# Magnus expansion and its convergence bound

The Magnus expansion writes the solution of a linear matrix equation as one exponential, whose exponent is a series of integrated commutators. This page derives the series, proves a sufficient condition for its convergence, and uses it to find the Bloch–Siegert shift of a driven two-level model.

## Premises and conventions

Let $A(t)$ be a continuous complex $N\times N$ matrix on $[0,T]$, with finite $N$. The vector norm is Euclidean, and $\|\cdot\|_2$ is the matrix norm it induces. Write $\mathrm{ad}_X Z=[X,Z]=XZ-ZX$. The Bernoulli numbers are defined by

$$\frac{z}{e^z-1}=\sum_{n\ge0}\frac{B_n}{n!}z^n,\qquad |z|<2\pi,$$

so that $B_0=1$, $B_1=-\tfrac12$, $B_2=\tfrac16$.

Introduce a complex parameter $\lambda$ and let $Y(t,\lambda)$ solve

$$Y'=\lambda A(t)Y,\qquad Y(0,\lambda)=I .$$

The prime denotes $d/dt$. The original problem has $\lambda=1$. Since the equation is linear and depends polynomially on $\lambda$, $Y$ is an entire function of $\lambda$.

**Result.** If $\int_0^T\|A\|_2\,dt<\pi$, then $Y(t,1)=\exp\Omega(t)$ with a convergent series $\Omega=\sum_{n\ge1}\Omega_n$, whose terms follow from the recursion below.

## Step 1: a logarithm exists in a disc

Take a vector $x\neq0$ and set $v(t)=Y(t,\lambda)x$. This vector never vanishes, because $Y$ is invertible. Regard $u=v/|v|$ as a point on the unit sphere of $\mathbb R^{2N}$. Its velocity is the part of $v'/|v|$ orthogonal to $u$ in the real inner product, hence

$$|u'|\le\frac{|\lambda A v|}{|v|}\le|\lambda|\,\|A\|_2 .$$

The path of $u$ therefore has length at most $|\lambda|\int_0^T\|A\|_2dt$. Any path from a point of the sphere to its antipode has length at least $\pi$. So if

$$|\lambda|\int_0^T\|A\|_2\,dt<\pi,$$

then $Yx=-rx$ with $r>0$ is impossible. Thus $Y$ has no negative eigenvalue, and invertibility excludes zero.

The principal logarithm is holomorphic on matrices whose spectrum avoids $(-\infty,0]$. Hence $\Omega(t,\lambda)=\log Y(t,\lambda)$ is holomorphic in this disc of $\lambda$, and $\Omega(t,0)=0$. Its Taylor series

$$\Omega(t,\lambda)=\sum_{n\ge1}\lambda^n\Omega_n(t)$$

converges throughout the disc. When $\int_0^T\|A\|_2dt<\pi$, the disc contains $\lambda=1$. This proves convergence; it remains to find the coefficients.

## Step 2: the equation for the exponent

Define $K(s)=\left(\partial_t e^{s\Omega}\right)e^{-s\Omega}$. Differentiation in $s$ gives

$$\partial_sK=\Omega'+\Omega K-K\Omega=\Omega'+\mathrm{ad}_\Omega K,\qquad K(0)=0 .$$

The solution at $s=1$ is

$$K(1)=\sum_{k\ge0}\frac{\mathrm{ad}_\Omega^k}{(k+1)!}\,\Omega' .$$

Since $Y=e^\Omega$, we also have $K(1)=Y'Y^{-1}=\lambda A$. For small $|\lambda|$, $\|\mathrm{ad}_\Omega\|\le2\|\Omega\|_2<2\pi$ for all $t\in[0,T]$. The operator acting on $\Omega'$ is then inverted by the Bernoulli series:

$$\Omega'=\lambda\sum_{n\ge0}\frac{B_n}{n!}\,\mathrm{ad}_\Omega^n A .$$

Comparing powers of $\lambda$ determines every coefficient, with $\Omega_n(0)=0$. The first three equations are

$$\Omega_1'=A,\qquad \Omega_2'=-\tfrac12[\Omega_1,A],$$

$$\Omega_3'=-\tfrac12[\Omega_2,A]+\tfrac1{12}[\Omega_1,[\Omega_1,A]] .$$

Integrating the first two, and reversing the commutator in the second, gives

$$\Omega_1(t)=\int_0^tA(t_1)\,dt_1,$$

$$\Omega_2(t)=\frac12\int_0^tdt_1\int_0^{t_1}dt_2\,[A(t_1),A(t_2)] .$$

## Step 3: two structural properties

**Unitarity.** Let $A^\dagger=-A$. Commutators of skew-Hermitian matrices are skew-Hermitian, and the recursion has real coefficients. By induction every $\Omega_n$ is skew-Hermitian, so the exponential of any partial sum is unitary.

**Time symmetry.** Let $A(T-t)=A(t)$. The matrix $Z(t)=Y(T-t,\lambda)Y(T,\lambda)^{-1}$ satisfies $Z'=-\lambda A(t)Z$ and $Z(0)=I$. Uniqueness gives $Z(t)=Y(t,-\lambda)$, and at $t=T$

$$Y(T,-\lambda)=Y(T,\lambda)^{-1}.$$

Taking principal logarithms gives $\Omega(T,-\lambda)=-\Omega(T,\lambda)$. Hence $\Omega_{2k}(T)=0$: the even terms vanish at the end of the symmetric interval.

## Step 4: a driven two-level model

Model a driven NV centre in diamond by two spin levels with angular transition frequency $\omega_0$, under a linearly polarised drive of angular frequency $\omega$ and Rabi frequency $g$:

$$\frac{H}{\hbar}=\frac{\omega_0}{2}\sigma_z+g\cos\theta\,\sigma_x,\qquad \theta=\omega t+\frac{\pi}{4}.$$

Other levels and relaxation are excluded by premise. Put $\psi=e^{-i\theta\sigma_z/2}\psi_r$. The transformation subtracts $\omega\sigma_z/2$ and turns $\sigma_x$ into $\sigma_x\cos\theta-\sigma_y\sin\theta$. With $\tau=\omega t$, $d=(\omega_0-\omega)/\omega$ and $x=g/\omega$, the equation becomes $d\psi_r/d\tau=A\psi_r$, where

$$A=-\frac i2\,\mathbf v\cdot\boldsymbol\sigma,\qquad
\mathbf v=\bigl(x(1-\sin2\tau),\,-x\cos2\tau,\,d\bigr).$$

Its period is $\pi$. Since $\|A\|_2=|\mathbf v|/2$, the triangle inequality gives

$$\int_0^\pi\|A\|_2\,d\tau\le\int_0^\pi x\left|\cos\left(\tau+\tfrac\pi4\right)\right|d\tau+\frac{\pi|d|}2=2x+\frac{\pi|d|}{2}.$$

The series converges if the right side is below $\pi$.

Write $\Omega(\pi)=-\tfrac{i\pi}{2}\mathbf w\cdot\boldsymbol\sigma$. The average of $\mathbf v$ supplies the first-order part $(x,0,d)$. For the second, $[\mathbf a\cdot\boldsymbol\sigma,\mathbf b\cdot\boldsymbol\sigma]=2i(\mathbf a\times\mathbf b)\cdot\boldsymbol\sigma$ gives

$$\mathbf w_2=\frac1{2\pi}\int_0^\pi d\tau_1\int_0^{\tau_1}d\tau_2\,\mathbf v(\tau_1)\times\mathbf v(\tau_2).$$

The three components of the cross product are

- $xd(\cos2\tau_2-\cos2\tau_1)$, with double integral $0$;
- $xd(\sin2\tau_1-\sin2\tau_2)$, with double integral $-\pi xd$;
- $x^2[\cos2\tau_1-\cos2\tau_2+\sin2(\tau_1-\tau_2)]$, with double integral $\pi x^2/2$.

Through second order,

$$\mathbf w=\left(x,\,-\frac{xd}{2},\,d+\frac{x^2}{4}\right).$$

## Step 5: the resonance shift

The quasi-energy gap, as an angular frequency, is $q=\omega\sqrt F$ with $F=\mathbf w\cdot\mathbf w$. A different drive phase starts the period at another time and replaces $Y(\pi)$ by a similar matrix, so $q$ does not depend on that phase. Define resonance as the minimum of $q$ when $\omega_0$ is tuned at fixed $\omega$ and $g$.

Each $\Omega_n$ is homogeneous of degree $n$ in $(d,x)$. Through third degree,

$$F=d^2+x^2+\frac{dx^2}{2}.$$

Conjugation by $\sigma_z$ changes $x$ to $-x$, so $F$ is even in $x$. At $x=0$, $A$ is constant and $F=d^2$. The terms of degree four and higher therefore add to $\partial_dF$ terms of the form $dx^2$, $x^4$ and higher products. Because $\partial_d^2F=2$ at the origin, the implicit function theorem gives a single stationary point near it, a minimum, at

$$d=-\frac{x^2}{4}+O(x^4).$$

The resonant drive frequency thus lies above the transition frequency by

$$\boxed{\omega-\omega_0=\frac{g^2}{4\omega}+O\!\left(\frac{g^4}{\omega^3}\right)}$$

This is the Bloch–Siegert shift.

## Numerical illustration

Take a drive at $\omega/2\pi=$ 3 GHz and an assumed Rabi frequency $g/2\pi=$ 300 MHz. Then $x=$ 0.100, and the leading shift is

$$\frac{\omega-\omega_0}{2\pi}=\frac{(g/2\pi)^2}{4(\omega/2\pi)}=7.50\ \text{MHz}.$$

At this detuning the norm bound is $2x+\pi|d|/2=$ 0.204, which is below $\pi$, so the series converges.

A Fourier calculation checks the shift. With the drive phase set to zero, insert $\psi=e^{-i\mu t}\sum_nc_ne^{in\omega t}$:

$$\mu c_n=\left(n\omega+\frac{\omega_0}{2}\sigma_z\right)c_n+\frac g2\sigma_x(c_{n-1}+c_{n+1}).$$

Upper-level amplitudes with even $n$ and lower-level amplitudes with odd $n$ form a closed chain. Its matrix has diagonal entries $n\omega+(-1)^n\omega_0/2$ and neighbouring entries $g/2$. In the rotating frame the exponents are $\mu-\omega/2$, so the two eigenvalues that start from $n=0$ and $n=1$ differ by $q$.

Truncate the chain to $-8\le n\le7$ and compute $q^2$ at $d=0$ and $d=\pm1/100$. The vertex of the parabola through these three values gives a shift of 7.524 MHz, which agrees with the leading formula to within one percent. Both numbers belong to the two-level model with the stated parameters.

How far does the leading formula carry as the drive gets stronger? The plot compares it with the shift from the truncated Fourier chain, found by the same three-point parabola, as the Rabi frequency varies at fixed $\omega/2\pi=$ 3 GHz. The two curves are nearly indistinguishable for weak drive, then the Fourier result rises above the leading term.

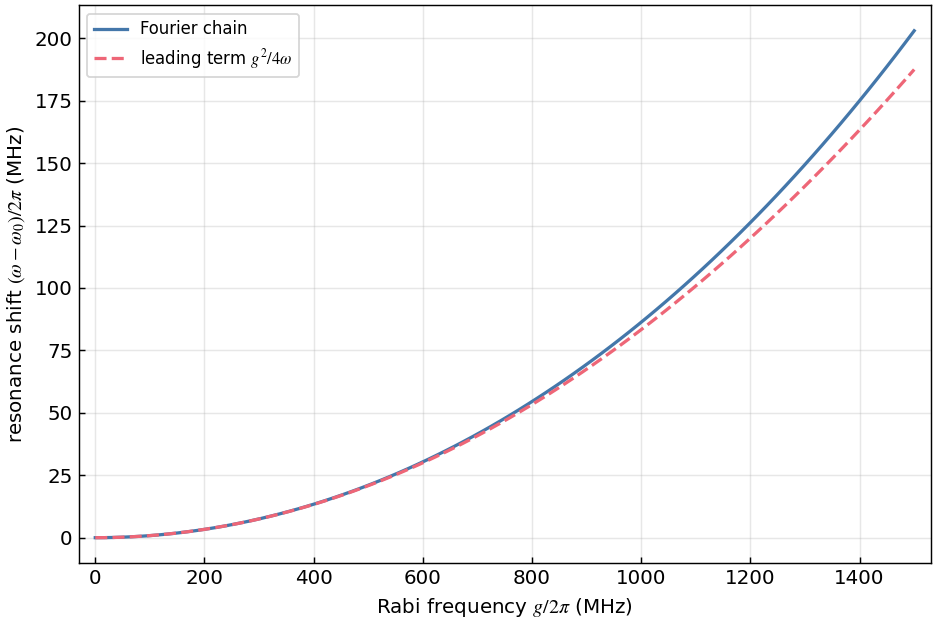

